\subsection*{Setting and premises}

I derive the mean slurry pressure under a slightly tilted wafer on a pad that grooves divide into long lands, and its ratio to the mean pressure on an ungrooved pad. I work in the frame of the wafer, a disc of radius $R$ centred on the origin of the $(x,y)$ plane. The land tops lie in the plane $z=0$ and translate along $x$ with uniform speed $U>0$. The wafer face lies at the height
\begin{equation}
h(x,t)=h_0(t)+a\,x .
\label{eq:gap}
\end{equation}
The slope $a$ is constant, and $a<0$ means that the gap converges in the direction of pad motion. A dot denotes a time derivative, so $\dot h_0<0$ means approach. Pressures are measured from ambient, and $\nabla$ acts in the $(x,y)$ plane. My premises are these.

\begin{enumerate}
\item[(P1)] Pad and wafer are rigid, smooth and impermeable, and the gap over the lands is given by \eqref{eq:gap}.
\item[(P2)] The slurry is an incompressible Newtonian liquid of constant viscosity $\mu$ and density $\rho$, free of body forces. It fills the gap without cavitating and does not slip at the walls.
\item[(P3)] Straight parallel grooves of width $b$ and pitch $P$ leave lands of width $w=P-b$. The pressure is zero at the land edges and at the wafer rim.
\item[(P4)] The film is thin and its inertia is dropped: $h_0\ll w$, $\rho U h_0^2/(\mu w)\ll1$ and $\rho|\dot h_0|h_0/\mu\ll1$.
\item[(P5)] The lands under the wafer are long: $P\ll R$.
\item[(P6)] The tilt is small over the whole wafer: $\varepsilon=|a|R/h_0\ll1$.
\end{enumerate}

\subsection*{The film equation}

Under (P2) and (P4) the Navier--Stokes equations reduce to the lubrication equations. The pressure $p$ is independent of $z$, and the in-plane velocity $\mathbf u$ obeys $\mu\,\partial_z^2\mathbf u=\nabla p$. I integrate twice in $z$, with $\mathbf u=U\mathbf e_x$ at $z=0$ and $\mathbf u=0$ at $z=h$:
\begin{equation}
\mathbf u=U\Bigl(1-\frac zh\Bigr)\mathbf e_x-\frac{z(h-z)}{2\mu}\,\nabla p .
\end{equation}
A third integration, across the gap, gives the volume flux per unit width,
\begin{equation}
\mathbf q=\int_0^h\mathbf u\,dz=\frac{Uh}{2}\,\mathbf e_x-\frac{h^3}{12\mu}\,\nabla p .
\label{eq:flux}
\end{equation}
With impermeable walls, conservation of volume reads $\partial_t h+\nabla\cdot\mathbf q=0$. Inserting \eqref{eq:gap} and \eqref{eq:flux}, I obtain the Reynolds equation
\begin{equation}
\nabla\cdot\bigl(h^3\nabla p\bigr)=6\mu Ua+12\mu\dot h_0 .
\label{eq:reynolds}
\end{equation}
It contains no time derivative of $p$. The grooves, which travel with the pad, therefore enter through their position at the instant considered, as lines on which $p=0$.

Under the wafer $|x|\le R$, so $h$ differs from $h_0$ by at most $\varepsilon h_0$. To leading order in $\varepsilon$ I replace $h^3$ by $h_0^3$ on the left of \eqref{eq:reynolds}, which leaves a Poisson equation with a uniform source:
\begin{equation}
\nabla^2p=-G,\qquad G=-\frac{6\mu\,(Ua+2\dot h_0)}{h_0^3} .
\label{eq:poisson}
\end{equation}
Sliding and squeezing enter through the single combination $Ua+2\dot h_0$. At this order, sliding with slope $a$ produces the same pressure as the motion of parallel faces with $\dot h_0=Ua/2$. All that follows is at this order in $\varepsilon$.

\subsection*{Pressure on a long land}

On one land I use a coordinate $s$ across it, with $0\le s\le w$, and a coordinate $\eta$ along it. The Laplacian is invariant under rotation and $G$ is a constant, so the angle between the grooves and the sliding direction drops out of \eqref{eq:poisson}. On an infinitely long land the bounded solution is independent of $\eta$ and obeys $d^2p/ds^2=-G$. Its general form is $-Gs^2/2+C_1s+C_2$. The conditions $p(0)=p(w)=0$ of (P3) give $C_2=0$ and $C_1=Gw/2$, so
\begin{equation}
p(s)=\frac G2\,s\,(w-s) .
\label{eq:strip}
\end{equation}
The mean over the land is
\begin{equation}
\bar p_L=\frac1w\int_0^w p\,ds=\frac{G}{2w}\Bigl(\frac{w^3}{2}-\frac{w^3}{3}\Bigr)=\frac{Gw^2}{12} ,
\label{eq:landmean}
\end{equation}
and the mid-line value $Gw^2/8$ is $3/2$ of it. Inserting $G$ separates the two contributions:
\begin{equation}
\bar p_L=-\frac{\mu Ua\,w^2}{2h_0^3}-\frac{\mu\dot h_0\,w^2}{h_0^3} .
\label{eq:land}
\end{equation}
Steady sliding thus gives a mean pressure of size $\mu U|a|w^2/(2h_0^3)$. It lies above ambient for a converging gap and below ambient for a diverging one. The second term is the squeeze-film pressure, which is positive during approach.

\subsection*{Pressure on an ungrooved pad}

Without grooves, \eqref{eq:poisson} holds on the whole disc, with $p=0$ at the rim. Source and boundary are symmetric under rotation and the Dirichlet problem has a unique solution, so $p$ is a function of the radius $r$:
\begin{equation}
\frac1r\frac{d}{dr}\Bigl(r\frac{dp}{dr}\Bigr)=-G .
\end{equation}
Two integrations give $-Gr^2/4+C_3\ln r+C_4$. A finite pressure at the centre requires $C_3=0$, and $p(R)=0$ fixes $C_4=GR^2/4$. Hence $p=G(R^2-r^2)/4$, with the mean
\begin{equation}
\bar p_0=\frac{1}{\pi R^2}\int_0^R\frac G4\,(R^2-r^2)\,2\pi r\,dr=\frac{GR^2}{8} .
\label{eq:discmean}
\end{equation}
Written out, this is
\begin{equation}
\bar p_0=-\frac{3\mu Ua\,R^2}{4h_0^3}-\frac{3\mu\dot h_0\,R^2}{2h_0^3} .
\label{eq:disc}
\end{equation}

\subsection*{The venting law}

I compare the two pads at equal $\mu$, $U$, $a$, $h_0$ and $\dot h_0$, so that they share the same $G$, which I take to be nonzero. Dividing \eqref{eq:landmean} by \eqref{eq:discmean} cancels it:
\begin{equation}
\boxed{\;\frac{\bar p_L}{\bar p_0}=\frac{w^2/12}{R^2/8}=\frac{2w^2}{3R^2}\;}
\label{eq:law}
\end{equation}
Because $G$ has cancelled, the same factor holds for sliding with a tilt, for parallel squeezing and for any combination of the two. The grooves leave the source in \eqref{eq:poisson} unchanged. They shorten the distance to a boundary at ambient pressure from the scale $R$ to the scale $w$, and the pressure is proportional to the square of that distance.

\subsection*{Land ends and the force on the wafer}

Equation \eqref{eq:law} refers to the mean over an infinitely long land. For the force on the wafer I have to include the ends of the lands and the area taken up by the grooves.

I first take a rectangular land, $|\eta|\le\ell/2$, with $p=0$ on all four sides. The profile \eqref{eq:strip} has the sine coefficients $4Gw^2/(\pi^3n^3)$ for odd $n$ and zero for even $n$. From it I subtract the harmonic function that vanishes on the long edges and equals \eqref{eq:strip} at the ends:
\begin{equation}
p=\frac G2\,s(w-s)-\frac{4Gw^2}{\pi^3}\sum_{n\ \mathrm{odd}}\frac{\sin(n\pi s/w)}{n^3}\,
\frac{\cosh(n\pi\eta/w)}{\cosh\bigl(n\pi\ell/(2w)\bigr)} .
\end{equation}
The sine averages to $2/(n\pi)$, and the ratio of hyperbolic cosines averages to $[2w/(n\pi\ell)]\tanh\bigl(n\pi\ell/(2w)\bigr)$. The mean pressure on the rectangle is therefore
\begin{equation}
\bar p=\frac{Gw^2}{12}\,f\Bigl(\frac\ell w\Bigr),\qquad
f(\lambda)=1-\frac{192}{\pi^5\lambda}\sum_{n\ \mathrm{odd}}\frac{\tanh(n\pi\lambda/2)}{n^5} .
\label{eq:rect}
\end{equation}
Since $0<\tanh<1$ and the sum of $n^{-5}$ over odd $n$ is $(1-2^{-5})\,\zeta(5)$, with $\zeta$ the Riemann zeta function,
\begin{equation}
1-\frac{\kappa}{\lambda}<f(\lambda)<1,\qquad \kappa=\frac{186\,\zeta(5)}{\pi^5}=0.630 .
\end{equation}

Under the wafer, the ends of land $i$ are cut by the circular rim. Let $\ell_i^-$ and $\ell_i^+$ be the shortest and longest chords of the disc that run along this land. I take $G>0$; the other sign follows by linearity. By the maximum principle the pressure on the land is non-negative, is no larger than \eqref{eq:strip}, and is no smaller than the solution on the inscribed rectangle of length $\ell_i^-$. The force $W_i$ that the land exerts through the film thus obeys
\begin{equation}
\bar p_L\,w\,(\ell_i^--\kappa w)\le W_i\le\bar p_L\,w\,\ell_i^+ .
\label{eq:bounds}
\end{equation}
The sums $P\sum_i\ell_i^\pm$ are Riemann sums for the area $\pi R^2$. The chord length rises from zero to $2R$ and falls back, so each sum differs from $\pi R^2$ by at most $4RP$. There are about $2R/P$ lands, so the terms in $\kappa$ change the total by a relative amount of order $w/R$. The grooves, at zero pressure, add no force. The mean pressure over the whole wafer is then
\begin{equation}
\bar p_W=\frac{1}{\pi R^2}\sum_iW_i=\frac wP\,\bar p_L\,\bigl[1+O(P/R)\bigr] .
\label{eq:wafer}
\end{equation}
Under (P5), the ratio of the total film forces on the two pads is the venting factor multiplied by the land fraction $w/P$:
\begin{equation}
\frac{\bar p_W}{\bar p_0}=\frac wP\,\frac{2w^2}{3R^2} .
\label{eq:force}
\end{equation}

\subsection*{Settling under a constant load}

Now let $a=0$, and let the film carry the whole of a constant applied pressure $p_a$. By \eqref{eq:land}, \eqref{eq:wafer} and \eqref{eq:disc}, the force balance is $p_a=-K\mu\dot h_0/h_0^3$, with $K=w^3/P$ on the grooved pad and $K=3R^2/2$ on the ungrooved one. Separating variables gives the time in which the gap closes from $h_1$ to $h_2$:
\begin{equation}
\tau=\frac{K\mu}{p_a}\int_{h_2}^{h_1}\frac{dh}{h^3}=\frac{K\mu}{2p_a}\Bigl(\frac1{h_2^2}-\frac1{h_1^2}\Bigr) .
\label{eq:time}
\end{equation}
The two settling times are in the ratio of their values of $K$, which is the factor \eqref{eq:force}.

\subsection*{Back-pressure from the lands' discharge}

Premise (P3) asks the grooves to carry away what the lands discharge without building up pressure. I calculate the pressure $p_g$ that this discharge causes in the longest groove, of length $2R$. I model the groove as a filled rectangular duct of width $b$ and depth $d$, with $h_0\ll b,d\ll R$, covered by the wafer and open to ambient at its two ends. As a further premise, separate from (P4), I drop the inertia of the slurry in the groove. The flow there then obeys the linear Stokes equations, so the pressure-driven flow can be treated separately from the flow dragged along by the walls.

By \eqref{eq:flux} and \eqref{eq:strip}, the pressure drives a flux $h_0^3Gw/(24\mu)$ out through each land edge. A groove is fed by two edges, so its volume flow $Q$ grows as
\begin{equation}
\frac{dQ}{d\eta}=\frac{h_0^3Gw}{12\mu} .
\end{equation}
The axial velocity in the duct obeys a Poisson equation on a $b\times d$ rectangle and vanishes on its sides. This is the problem solved in \eqref{eq:rect}, with $G$ replaced by $-\mu^{-1}dp_g/d\eta$. Multiplying the mean velocity by the area $bd$ gives
\begin{equation}
Q=-\frac{b^3d\,f(d/b)}{12\mu}\,\frac{dp_g}{d\eta} .
\end{equation}
I eliminate $Q$ and integrate with $p_g(\pm R)=0$:
\begin{equation}
p_g(\eta)=\frac{h_0^3Gw\,(R^2-\eta^2)}{2b^3d\,f(d/b)} .
\end{equation}
Its central value, relative to the mean land pressure, is
\begin{equation}
\Lambda=\frac{p_g(0)}{\bar p_L}=\frac{6h_0^3R^2}{w\,b^3d\,f(d/b)}=\Bigl(\frac{h_0}{h_*}\Bigr)^3,
\qquad h_*=\Bigl[\frac{w\,b^3d\,f(d/b)}{6R^2}\Bigr]^{1/3} .
\label{eq:Lambda}
\end{equation}
For filled grooves vented at the rim, with the inertia in them dropped, neglecting this back-pressure in (P3) amounts to the condition $\Lambda\ll1$, which is independent of speed, tilt and viscosity.

\subsection*{Illustration: fine grooves in copper polishing}

I take a copper-coated wafer of radius $R=150$~mm on a pad with groove pitch $P=1.5$~mm, at a sliding speed $U=1$~m/s and an applied pressure $p_a=15$~kPa. Both surfaces are idealised as in (P1). The remaining values are assumed parameters, and the results belong to this model. I assume grooves parallel to the sliding direction, of width $b=0.5$~mm and depth $d=0.75$~mm, so that $w=1.0$~mm. For the slurry I assume $\mu=0.001$~Pa\,s and $\rho=1000$~kg/m$^3$. I assume a steady central gap $h_0=2$~$\mu$m that narrows by $0.3$~$\mu$m across the wafer diameter, which is a slope $a=-1.0$~$\mu$m/m.

The small parameters of (P4) to (P6) are $h_0/w=0.0020$, $\rho Uh_0^2/(\mu w)=0.0040$, $P/R=0.010$ and $\varepsilon=0.075$. The duct factor is $f(d/b)=0.587$. Under the separate premise that inertia in the groove is dropped, \eqref{eq:Lambda} gives $h_*=7.42$~$\mu$m and $\Lambda=0.020$. All five ratios are below one tenth.

From \eqref{eq:land}, \eqref{eq:disc} and \eqref{eq:law},
\begin{equation}
\bar p_L=62.5\ \mathrm{Pa},\qquad
\bar p_0=2.11\ \mathrm{MPa},\qquad
\frac{\bar p_L}{\bar p_0}=2.96 \times 10^{-5} .
\end{equation}
With the land fraction $w/P=0.667$, the mean over the wafer is $\bar p_W=41.7$~Pa. For a groove passing under the wafer centre, summing \eqref{eq:bounds} over all lands places the solution of \eqref{eq:poisson}, rim included, between $0.993$ and $1.004$ times this value. The film on the grooved pad carries $0.28$\,\% of the applied load. At the same gap and tilt, the film on the ungrooved pad would exert $141$ times that load.

The mean pressures $\bar p_0$ and $\bar p_L$ are plotted against the gap $h_0$, together with the groove back-pressure $p_g(0)$, at fixed $U=1$~m/s and $a=-1.0$~$\mu$m/m and with the same slurry and grooves. Both means fall as $h_0^{-3}$, so the venting factor $2.96 \times 10^{-5}$ separates them at every gap. The back-pressure stays at $1.2$~Pa and meets the land curve at $h_*=7.42$~$\mu$m, so (P3), and with it the venting law, holds only for gaps well below this value.

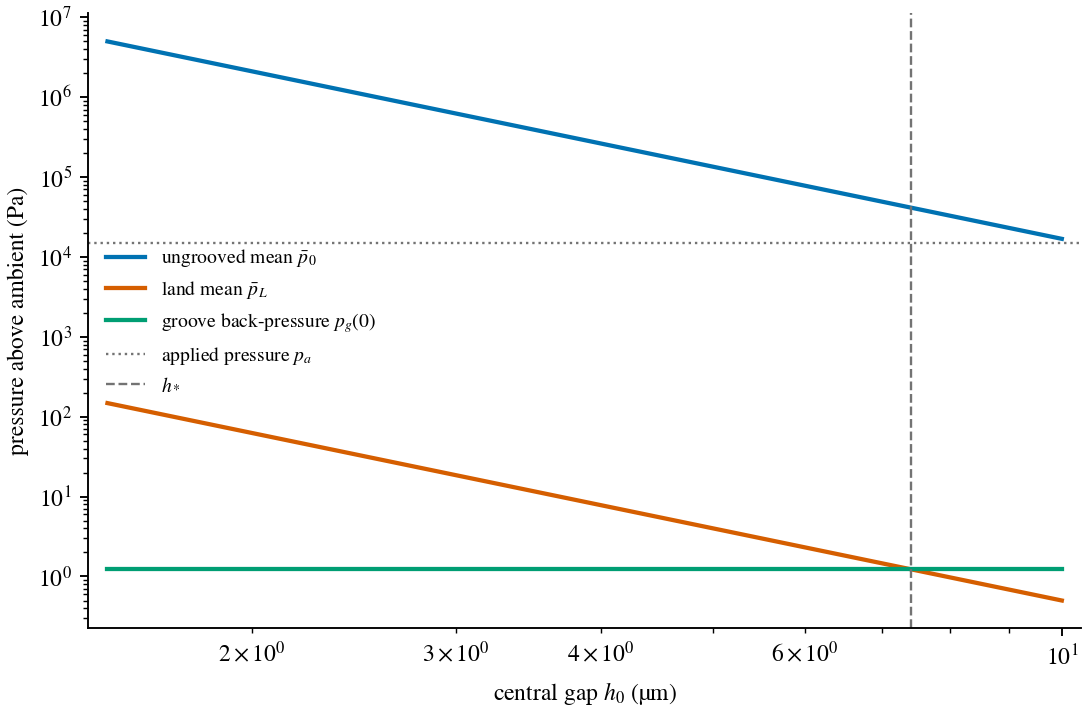

With the tilt removed and the film carrying the load, \eqref{eq:time} gives the time for the gap to close from $h_0$ to $h_0/2$. It is $844$~s on the ungrooved pad and $16.7$~ms on the grooved one.